THE REVERSIBLE CELL: COMMENTS ON ΔG = −nFE AND ITS DERIVATIVES

The lines annotated here hold per mole of reaction as written:

(1) ΔG = −nFE
(2) ΔS = nF(∂E/∂T)_P
(3) ΔH = −nF[E − T(∂E/∂T)_P]
(4) ΔV = −nF(∂E/∂P)_T
(5) q_rev = nFT(∂E/∂T)_P

[1] Beside the symbols

Δ is a derivative, not a difference between two flasks. With ξ the extent of reaction, ΔX = (∂X/∂ξ)_{T,P} for X = G, S, H or V of the whole cell contents. The Faraday constant F is positive. The number n is the amount of electrons, in moles, that passes through the external circuit per mole of reaction as written. E is the potential of the right terminal minus that of the left one, at zero current and with both terminals made of the same metal. The heat q is positive when the cell absorbs it.

[2] Beside the word "cell"

The cell has lithium metal on the left, a Li⁺ electrolyte in the middle, and FePO₄ together with LiFePO₄ on the right. On discharge the electrodes run

left: Li → Li⁺ + e⁻
right: FePO₄ + Li⁺ + e⁻ → LiFePO₄

The model rests on these premises. Temperature and pressure are uniform, and the same pressure acts on every phase. Lithium and the two phosphates are pure phases of fixed composition, whose molar Gibbs energies depend on T and P alone. All three are present throughout. The electrolyte gains one Li⁺ on the left for each one it loses on the right, so its composition stays the same. No other reaction runs.

The reaction can be written for one formula unit or for two:

(A) Li + FePO₄ → LiFePO₄
(B) 2 Li + 2 FePO₄ → 2 LiFePO₄

The question is what (1) to (5) give for reaction B at 300 K. The model cell has an assumed voltage E = 3.4 V, an assumed temperature coefficient (∂E/∂T)_P = 0.2 mV/K and an assumed pressure coefficient (∂E/∂P)_T = 10⁻¹⁰ V/Pa. The results below belong to this model.

[3] WRONG ATTEMPT: the answer in this comment is false

W1. Iron goes from oxidation number +3 in FePO₄ to +2 in LiFePO₄. It takes up one electron, so n = 1 for reaction B.
W2. ΔG = −FE = -328.05 kJ/mol.
W3. ΔS = F(∂E/∂T)_P = 19.3 J/(mol K), so q_rev = TΔS = 5.79 kJ/mol.
W4. ΔH = ΔG + TΔS = -322.26 kJ/mol.
W5. ΔV = −F(∂E/∂P)_T = -9.65 cm³/mol.

Wrong final answer: reaction B has ΔH = -322.26 kJ/mol and absorbs 5.79 kJ/mol of reversible heat.

[4] The symptom

Apply the same recipe to reaction A. There, too, one electron is counted, and ΔG again comes out as -328.05 kJ/mol. But one mole of reaction B converts twice as much of each substance as one mole of reaction A, between the same phases at the same T and P. Since G is extensive, ΔG(B) = 2ΔG(A). Two equal values satisfy this if both are zero, and these are not zero.

The work account shows the same conflict. One mole of reaction B turns two moles of Li into Li⁺ and sends two moles of electrons through the circuit. At the voltage E they deliver 2FE = 656.10 kJ/mol. At constant T and P the second law limits the electrical work delivered to −ΔG, which the attempt puts at 328.05 kJ/mol. The cell would deliver more than this limit.

The identity ΔG = ΔH − TΔS gives no warning. Each of its terms carries the same factor n, so it holds for the false values as well as for the true ones.

[5] The faulty line

The fault is in W1. Its first sentence is right, and so is the count of one electron for each iron ion. The conclusion n = 1 is wrong, because reaction B contains two iron ions on each side. W2 to W5 use correct formulas and carry the false n along.

[6] Mended derivation, first step: n comes from a balance

Write the right electrode for the two FePO₄ of reaction B, with unknown coefficients:

2 FePO₄ + x Li⁺ + n e⁻ → z LiFePO₄

Iron gives z = 2. Lithium gives x = z = 2. Charge gives x − n = 0, hence n = 2. The left electrode, multiplied by the same factor, is 2 Li → 2 Li⁺ + 2 e⁻. When the two are added, the electrons and the lithium ions cancel and reaction B remains. So n is the coefficient of the electrons that cancel in the sum. The same balance for one FePO₄ gives n = 1 for reaction A.

[7] Second step: where the electrical work enters

For a closed cell the first law reads dU = δq − P dV + δw, where U is the internal energy and δw is the electrical work done on the cell. On a reversible path δq = T dS. With G = U + PV − TS this gives

dG = −S dT + V dP + δw

If the reaction advances by dξ, the charge nF dξ passes through the external circuit from the right terminal to the left one, counted as positive charge. It falls through the potential difference E and delivers the work nFE dξ. The work done on the cell is the negative of this:

(6) dG = −S dT + V dP − nFE dξ

The coefficient of dξ is (∂G/∂ξ)_{T,P}, which is ΔG. This is line (1).

[8] Beside "equilibrium": why ΔG is not zero

Let an external source oppose the cell with exactly the voltage E. When the reaction advances by dξ, the Gibbs energy of the cell changes by ΔG dξ and the source receives the energy nFE dξ. The sum (ΔG + nFE) dξ vanishes by (1), for either sign of dξ. The condition of equilibrium is therefore ΔG + nFE = 0. The condition ΔG = 0 belongs to the case E = 0.

[9] Third step: entropy and volume by mixed derivatives

G is a function of T, P and ξ, and its mixed second derivatives do not depend on the order of differentiation. Taken from (6), the pair (T, ξ) gives

−(∂S/∂ξ)_{T,P} = −nF(∂E/∂T)_{P,ξ}

and the pair (P, ξ) gives

(∂V/∂ξ)_{T,P} = −nF(∂E/∂P)_{T,ξ}

The left sides are −ΔS and ΔV, which yields (2) and (4). The signs differ because S enters (6) with a minus and V with a plus. The number n passes through the derivatives unchanged, since it is fixed by the written reaction and not by T or P.

[10] Beside the index P: what became of ξ

The derivatives in [9] are taken at fixed ξ, while (2) and (4) name one held variable each. The premises of [2] allow this. With μ for the molar Gibbs energy of a pure phase, reaction B has

ΔG = 2[μ(LiFePO₄) − μ(Li) − μ(FePO₄)]

Division by −nF with n = 2 gives

(7) E = −[μ(LiFePO₄) − μ(Li) − μ(FePO₄)]/F

No ξ appears on the right, so E does not change as the discharge proceeds, and fixing ξ adds nothing. If a phase had a composition that varied with ξ, its chemical potentials could vary too, and the index ξ would have to stay.

Equation (7) also shows that E is the same for reactions A and B. Doubling the reaction doubles ΔG and n together, and their quotient stays.

[11] Fourth step: the enthalpy

At constant T, H = G + TS gives ΔH = ΔG + TΔS. Inserting (1) and (2) yields (3). The same result follows from the Gibbs-Helmholtz equation ΔH = −T²[∂(ΔG/T)/∂T]_P. With ΔG = −nFE,

ΔH = nFT²[∂(E/T)/∂T]_P = nFT²[(1/T)(∂E/∂T)_P − E/T²] = −nF[E − T(∂E/∂T)_P]

The bracket has a graphical meaning. The tangent to the curve E(T) at the working temperature, extended to T = 0, meets the voltage axis at E − T(∂E/∂T)_P. This intercept times −nF is ΔH.

A further derivative with respect to T gives the change of heat capacity, ΔC_P = nFT(∂²E/∂T²)_P. Where E is a straight line in T, ΔC_P is zero and ΔH does not depend on temperature.

[12] Mended result for reaction B

With n = 2 the model cell gives

ΔG = −nFE = -656.10 kJ/mol
ΔS = nF(∂E/∂T)_P = 38.6 J/(mol K)
q_rev = TΔS = 11.58 kJ/mol
ΔH = −nF[E − T(∂E/∂T)_P] = -644.52 kJ/mol
ΔV = −nF(∂E/∂P)_T = -19.30 cm³/mol

Now the reversible work 2FE equals −ΔG, and each value is twice the one for reaction A. Both symptoms of [4] are gone.

The work delivered is larger than the fall in enthalpy. The difference is the heat q_rev, which the cell draws from its surroundings because the assumed temperature coefficient is positive.

[13] Beside q_rev: why the heat is not ΔH

At constant pressure dH = δq + δw. The heat equals the enthalpy change if the electrical work is zero, as when lithium and FePO₄ react directly without a circuit. In the reversible cell the work done on the cell is −nFE per mole of reaction, so

q_rev = ΔH + nFE = TΔS

which is (5).

The first law also covers a discharge at finite current. Let the cell start and end in equilibrium at the same T and P, with P constant throughout, and let the terminal voltage have the constant value U_t. The work done on the cell is then −nFU_t per mole, and

(8) q = ΔH + nFU_t = nFT(∂E/∂T)_P − nF(E − U_t)

For a given U_t = 3.3 V, reaction B has q = -7.72 kJ/mol. The model cell now gives off heat, although its reversible heat is absorbed. By (8) the sign changes at U_t = E − T(∂E/∂T)_P, which is 3.34 V here.

The heat q absorbed per mole of reaction B is plotted against the constant terminal voltage U_t, with T = 300 K, E = 3.4 V and (∂E/∂T)_P = 0.2 mV/K held fixed. It rises along a straight line, from heat given off below U_t = 3.34 V to heat absorbed above it. At U_t = E the line reaches the reversible value q_rev = 11.58 kJ/mol.

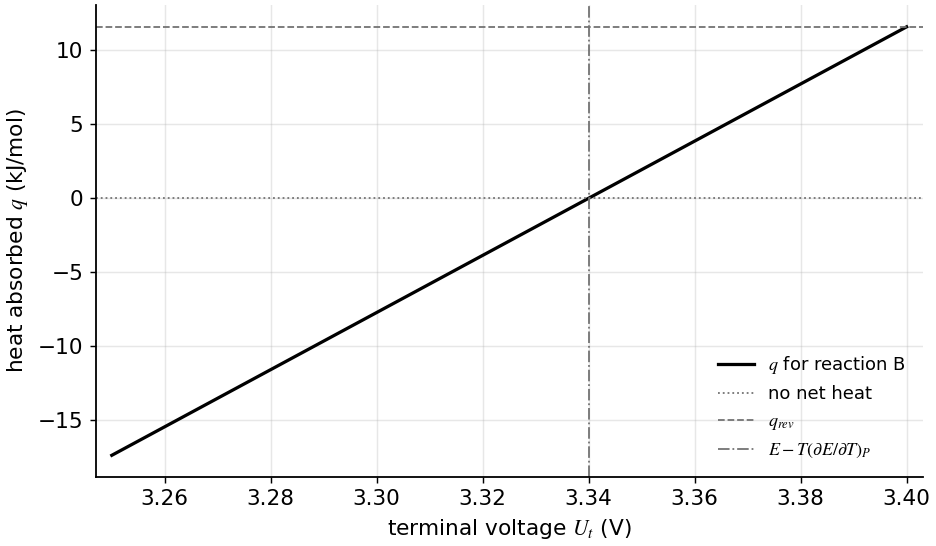

[14] Beside ΔV: whose volume

For reaction B, ΔV = 2[V(LiFePO₄) − V(FePO₄) − V(Li)], with V(…) the molar volumes. The lithium that disappears on the left counts as much as the phosphate that changes on the right. The pressure coefficient therefore does not give the volume change of the right electrode by itself. To obtain that, add twice the molar volume of lithium to ΔV.

[15] Beside the minus sign: the reaction written backwards

For 2 LiFePO₄ → 2 Li + 2 FePO₄ every Δ changes sign. The number n stays positive. In (1) to (5) E is the potential of the electrode that takes up electrons in the written reaction, minus that of the other. For the reversed reaction this difference is −E, and its temperature and pressure coefficients change sign with it. Reversal thus acts through E, and doubling acts through n.

[16] The size of the error

All five quantities are proportional to n. If n′ is used in place of n, each comes out as n′/n times its true value, with the relative error n′/n − 1. For n′ = 1 and n = 2 this is −1/2. For reaction B in the model cell:

Quantity | wrong | right | wrong minus right
ΔG, kJ/mol | -328.05 | -656.10 | 328.05
ΔS, J/(mol K) | 19.3 | 38.6 | -19.3
q_rev, kJ/mol | 5.79 | 11.58 | -5.79
ΔH, kJ/mol | -322.26 | -644.52 | 322.26
ΔV, cm³/mol | -9.65 | -19.30 | 9.65

[17] Where the error hides and where it shows

Let a reversible discharge form 0.1 mol of LiFePO₄. Reaction B makes two moles of it per mole of reaction, so the extent is half this amount. The true heat absorbed is 579 J. The false q_rev, multiplied by the same extent, gives 289 J.

Now find the extent from the charge Q instead, as Q/(nF). With the false n = 1 the extent comes out twice too large, while q_rev is half its true value. The product is right:

(Q/nF) · nFT(∂E/∂T)_P = QT(∂E/∂T)_P

The heat per unit charge contains no n. A balance based on charge throughout therefore cannot reveal the slip.

The error turns round when a voltage is sought from a known reaction energy. From the true ΔG of reaction B, the relation E = −ΔG/(nF) with n = 1 gives 6.80 V. With n = 2 it returns the 3.4 V of the model cell.